# Threshold-shift distribution of a cycled floating-gate cell: Poisson traps, exponential single-trap shifts

## 1. Premises and conventions

I consider an n-channel floating-gate cell whose tunnel oxide has captured electrons during program and erase cycling. I write $V$ for the threshold voltage after cycling minus the threshold voltage before cycling, taken at the same floating-gate charge. A positive $V$ means a higher threshold. The cells form a statistical ensemble, and I want the probability density of $V$ over that ensemble.

I use these premises.

1. **Trap number.** The number $K$ of charged traps in a cell is Poisson distributed with mean $N>0$:
$$P_n=\Pr(K=n)=e^{-N}\frac{N^n}{n!},\qquad n=0,1,2,\dots$$
2. **Single-trap shift.** Each charged trap shifts the threshold by a positive amount $X_i$ with density
$$f_1(x)=\frac1\eta\,e^{-x/\eta},\qquad x>0,$$
so that $\eta$ is the mean shift per trap.
3. **Independence.** The $X_i$ are independent of each other and of $K$.
4. **Additivity.** The shifts add, $V=X_1+\dots+X_K$, with $V=0$ when $K=0$.

A probability concentrated at $v=0$ is written with $\delta(v)$. Integrals over the full range start at $0^-$, so they include the whole weight of this delta function. I abbreviate
$$u=\frac v\eta,\qquad z=Nu=\frac{Nv}{\eta}.$$

## 2. Fixed number of traps

First I fix $K=n\ge1$. I claim that the density of the sum is
$$f_n(v)=\frac{v^{n-1}e^{-v/\eta}}{\eta^n\,(n-1)!},\qquad v>0. \tag{1}$$

For $n=1$ this is premise 2. Suppose it holds for some $n$. By independence, the density of the sum with one more trap is the convolution
$$f_{n+1}(v)=\int_0^v f_n(w)\,f_1(v-w)\,dw .$$
The limits follow from the positivity of both shifts. I insert (1) and premise 2. The exponentials combine to $e^{-w/\eta}e^{-(v-w)/\eta}=e^{-v/\eta}$, which does not depend on $w$, so
$$f_{n+1}(v)=\frac{e^{-v/\eta}}{\eta^{n+1}(n-1)!}\int_0^v w^{n-1}dw=\frac{v^n e^{-v/\eta}}{\eta^{n+1}\,n!}.$$
This is (1) with $n$ replaced by $n+1$, and the induction is complete.

## 3. Average over the trap number

The events $K=0,1,2,\dots$ exclude each other and cover all cells. The law of total probability therefore gives
$$p(v)=P_0\,\delta(v)+f(v),\qquad f(v)=\sum_{n=1}^\infty P_n f_n(v)\quad(v>0).$$
All terms of the sum are nonnegative, so summation and integration over $v$ may be exchanged (Tonelli's theorem), and $f$ is indeed the density of the continuous part.

With the explicit $P_n$ and $f_n$,
$$f(v)=\frac{e^{-N-v/\eta}}{v}\sum_{n=1}^\infty\frac{1}{n!\,(n-1)!}\left(\frac{Nv}{\eta}\right)^n. \tag{2}$$
Here I used $v^{n-1}=v^n/v$.

The modified Bessel function of integer order $j\ge0$ has the series
$$I_j(x)=\sum_{m=0}^\infty\frac{1}{m!\,(m+j)!}\left(\frac x2\right)^{2m+j}.$$
For $j=1$ and $x=2\sqrt z$ it reads
$$I_1(2\sqrt z)=\sum_{m=0}^\infty\frac{z^{m+1/2}}{m!\,(m+1)!}.$$
Multiplication by $\sqrt z$ and the substitution $n=m+1$ turn this into
$$\sqrt z\,I_1(2\sqrt z)=\sum_{n=1}^\infty\frac{z^n}{n!\,(n-1)!},$$
which is the sum in (2). Since $\sqrt z/v=\sqrt{N/(\eta v)}$, I obtain
$$\boxed{\,p(v)=e^{-N}\delta(v)+e^{-N-v/\eta}\sqrt{\frac{N}{\eta v}}\;I_1\!\left(2\sqrt{\frac{Nv}{\eta}}\right)\Theta(v)\,} \tag{3}$$
where $\Theta(v)=1$ for $v>0$ and $0$ otherwise. The first term describes the cells without a charged trap.

**Normalisation.** Each $f_n$ integrates to one, so
$$\int_0^\infty f(v)\,dv=\sum_{n=1}^\infty P_n=1-e^{-N},$$
and the delta function supplies the missing $e^{-N}$.

**Behaviour near zero shift.** The square root in (3) diverges at $v\to0^+$, but the Bessel function vanishes there. The first two terms of the series give
$$f(v)=\frac{N e^{-N}}{\eta}\left[1+\left(\frac N2-1\right)u+O(u^2)\right].$$
The continuous part starts at the finite value $Ne^{-N}/\eta$. It initially rises for $N>2$ and initially falls for $N<2$.

## 4. Mean, variance and higher cumulants

I take the Laplace transform $\mathcal L(s)=\langle e^{-sV}\rangle$ for $s>-1/\eta$. For one trap,
$$\int_0^\infty \frac1\eta e^{-x/\eta-sx}\,dx=\frac1{1+\eta s}.$$
For $n$ independent traps the transform is the $n$th power of this. The Poisson average is an exponential series:
$$\mathcal L(s)=e^{-N}\sum_{n=0}^\infty\frac{1}{n!}\left(\frac{N}{1+\eta s}\right)^n
=\exp\left(\frac{N}{1+\eta s}-N\right)=\exp\left(-\frac{N\eta s}{1+\eta s}\right). \tag{4}$$

This transform is finite in a neighbourhood of $s=0$, so all moments exist and the cumulants $\kappa_k$ follow from
$$\ln\mathcal L(s)=\sum_{k=1}^\infty\kappa_k\frac{(-s)^k}{k!}.$$
For $|\eta s|<1$ the geometric series gives
$$-\frac{N\eta s}{1+\eta s}=N\sum_{k=1}^\infty(-\eta s)^k .$$
Comparison of the coefficients yields
$$\kappa_k=N\,k!\,\eta^k. \tag{5}$$
The first two cumulants are the mean and the variance:
$$\mu=N\eta,\qquad \sigma^2=2N\eta^2. \tag{6}$$

The factor 2 has two equal contributions. At fixed $K$ the variance is $K\eta^2$, whose average is $N\eta^2$. The conditional mean $K\eta$ fluctuates with variance $\eta^2\,\mathrm{Var}(K)=N\eta^2$. The law of total variance adds them.

The third cumulant $6N\eta^3$ gives the skewness
$$\frac{\kappa_3}{\sigma^3}=\frac{6N\eta^3}{(2N)^{3/2}\eta^3}=\frac{3}{\sqrt{2N}}.$$
It is positive and falls as $N^{-1/2}$.

I can also invert (6). Division of $\sigma^2$ by $\mu$ gives $2\eta$, and then $N=\mu/\eta$:
$$\eta=\frac{\sigma^2}{2\mu},\qquad N=\frac{2\mu^2}{\sigma^2}.$$
Under the premises, the mean and variance of the shift thus determine both parameters.

**Further cycling.** Suppose a second cycling period adds an independent Poisson number of traps with mean $N'$ and the same $\eta$, while the earlier traps stay charged. The total shift is a sum of two independent contributions, so their transforms multiply. By (4), the product has the same form with $N+N'$ in place of $N$. Formula (3) therefore remains valid, and the parameter $N$ accumulates.

## 5. Probability of exceeding a limit

For a read margin I need $S(v)=\Pr(V>v)$ at $v>0$. I start again from fixed $n$ and claim
$$\int_v^\infty f_n(w)\,dw=e^{-u}\sum_{m=0}^{n-1}\frac{u^m}{m!}. \tag{7}$$
To prove it, I differentiate the right side with respect to $u$:
$$-e^{-u}\sum_{m=0}^{n-1}\frac{u^m}{m!}+e^{-u}\sum_{m=1}^{n-1}\frac{u^{m-1}}{(m-1)!}=-e^{-u}\frac{u^{n-1}}{(n-1)!}.$$
All other terms cancel. This equals $-\eta f_n(v)$, which is also the $u$-derivative of the left side, because $dv=\eta\,du$. Both sides of (7) vanish as $u\to\infty$, so they agree.

The Poisson average is
$$S(v)=e^{-N-u}\sum_{n=1}^\infty\sum_{m=0}^{n-1}\frac{N^n}{n!}\frac{u^m}{m!}.$$
All terms are positive and may be regrouped by the difference $j=n-m\ge1$:
$$S(v)=\sum_{j=1}^\infty A_j,\qquad A_j=e^{-N-u}\sum_{m=0}^\infty\frac{N^{m+j}u^m}{(m+j)!\,m!}.$$
Because $N^{m+j}u^m=(N/u)^{j/2}(Nu)^{m+j/2}$, the inner sum is again a Bessel series:
$$S(v)=e^{-N-u}\sum_{j=1}^\infty\left(\frac Nu\right)^{j/2}I_j(2\sqrt{Nu}). \tag{8}$$

**Truncation error.** I compare $A_{j+1}$ with $A_j$ term by term. The ratio of terms with equal $m$ is $N/(m+j+1)\le N/(j+1)$. Hence $A_{j+1}\le A_jN/(j+1)$. If I stop after $j=J$ and $r=N/(J+1)<1$, all later ratios are at most $r$, and the omitted remainder obeys
$$0<\sum_{j>J}A_j\le A_J\,\frac{r}{1-r}. \tag{9}$$

## 6. What a strongly shifted cell contains

I next ask how many traps a cell holds, given its shift $v>0$. Bayes' rule gives
$$\Pr(K=n\mid v)=\frac{P_nf_n(v)}{f(v)},\qquad n\ge1.$$
The factors that do not depend on $n$ cancel, so these probabilities are proportional to $z^n/[n!\,(n-1)!]$. For the mean of $K-1$ I need
$$\sum_{n=2}^\infty\frac{(n-1)z^n}{n!\,(n-1)!}=\sum_{n=2}^\infty\frac{z^n}{n!\,(n-2)!}=\sum_{m=0}^\infty\frac{z^{m+2}}{m!\,(m+2)!}=z\,I_2(2\sqrt z).$$
Division by the normalising sum $\sqrt z\,I_1(2\sqrt z)$ gives
$$\langle K\mid v\rangle=1+\sqrt z\,\frac{I_2(2\sqrt z)}{I_1(2\sqrt z)}. \tag{10}$$

The same quantity controls the slope of the density. From (1), $f_n'(v)=[(n-1)/v-1/\eta]f_n(v)$. The sum in (2), divided by $v$, is a power series in $v$ with infinite radius of convergence, so I may differentiate term by term:
$$\frac{d\ln f}{dv}=-\frac1\eta+\frac{\langle K\mid v\rangle-1}{v}. \tag{11}$$
The second term is positive. The density therefore falls less steeply than the single-trap exponential at every $v>0$, or it rises. Where it falls, I define the local decay voltage as $\lambda(v)=-(d\ln f/dv)^{-1}$, which exceeds $\eta$.

## 7. Number of simulated cells

A Monte Carlo run can follow the premises directly: draw $K$ from the Poisson law, draw $K$ exponential shifts, and add them. Let $M$ independent cells be simulated and let $H$ of them exceed the limit $v$. With $S=S(v)$, the number $H$ is binomial with mean $MS$ and variance $MS(1-S)$. The estimate $H/M$ has mean $S$ and relative standard deviation
$$\varepsilon=\frac{1}{S}\sqrt{\frac{S(1-S)}{M}}=\sqrt{\frac{1-S}{MS}},
\qquad\text{so}\qquad M=\frac{1-S}{S\,\varepsilon^2}. \tag{12}$$

## 8. Illustration: a cycled floating-gate cell

I take a model cell with channel width 20 nm and channel length 20 nm. After cycling, I assume an areal density of charged traps of 10¹² cm$^{-2}$ and a mean single-trap shift of 30 mV. The read margin allows a shift of 400 mV. All results below belong to this model cell.

The mean trap number is density times area, $N=$ 4. From (6), the mean shift is 120 mV and the standard deviation is 84.9 mV. A fraction 0.0183 of the cells has no charged trap and hence no shift.

At the limit, $u=$ 13.3. I sum (8) up to $J=20$; by (9) the omitted remainder is at most 3.5 × 10⁻¹⁴. For comparison I take a Gaussian with the same mean and variance, whose tail is
$$S_{\rm G}(v)=\frac12\,\mathrm{erfc}\!\left(\frac{v-\mu}{\sqrt2\,\sigma}\right).$$

| Quantity | Value |
|---|---|
| $S(v)$ from (8) | 0.00683 |
| $S_{\rm G}(v)$ of the matched Gaussian | 4.84 × 10⁻⁴ |
| ratio $S/S_{\rm G}$ | 14.1 |
| mean trap number at the limit, from (10) | 7.57 |
| local decay voltage $\lambda$ at the limit, from (11) | 59.1 mV |

The compound distribution puts more than ten times as many cells beyond the limit as the matched Gaussian does. The Gaussian also assigns a probability 0.0786 to negative shifts, which premises 2 and 4 exclude.

The shift limit $v$ is varied in the plot, which shows $S(v)$ from (8) and the matched Gaussian tail $S_{\rm G}(v)$ at fixed $N=$ 4 and $\eta=$ 30 mV. On the logarithmic scale the Gaussian tail drops ever more steeply, and its gap to the compound distribution keeps widening beyond the read margin of 400 mV.

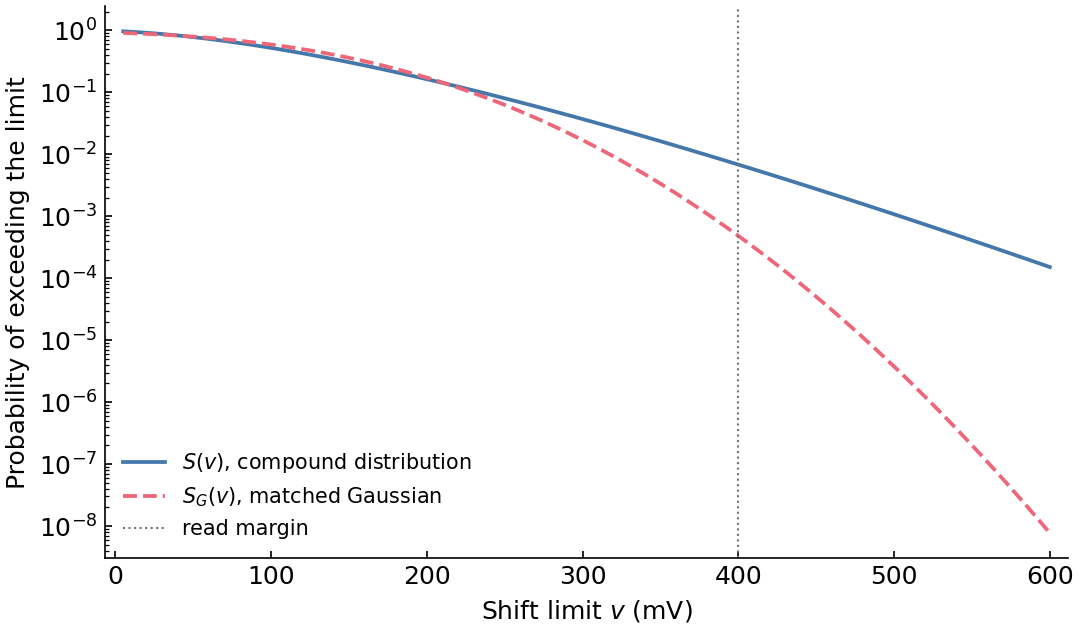

On average, a cell at the limit holds more traps than the ensemble mean. Its traps also have larger shifts than $\eta$ on average: since $1/K$ is convex, Jensen's inequality gives $\langle v/K\mid v\rangle\ge v/\langle K\mid v\rangle$, and the right side is 52.9 mV. Both the number of traps and their individual shifts thus contribute to the tail.

To estimate $S(v)$ by direct Monte Carlo with a relative standard deviation of 5 %, equation (12) requires $M=$ 5.82 × 10⁴ simulated cells.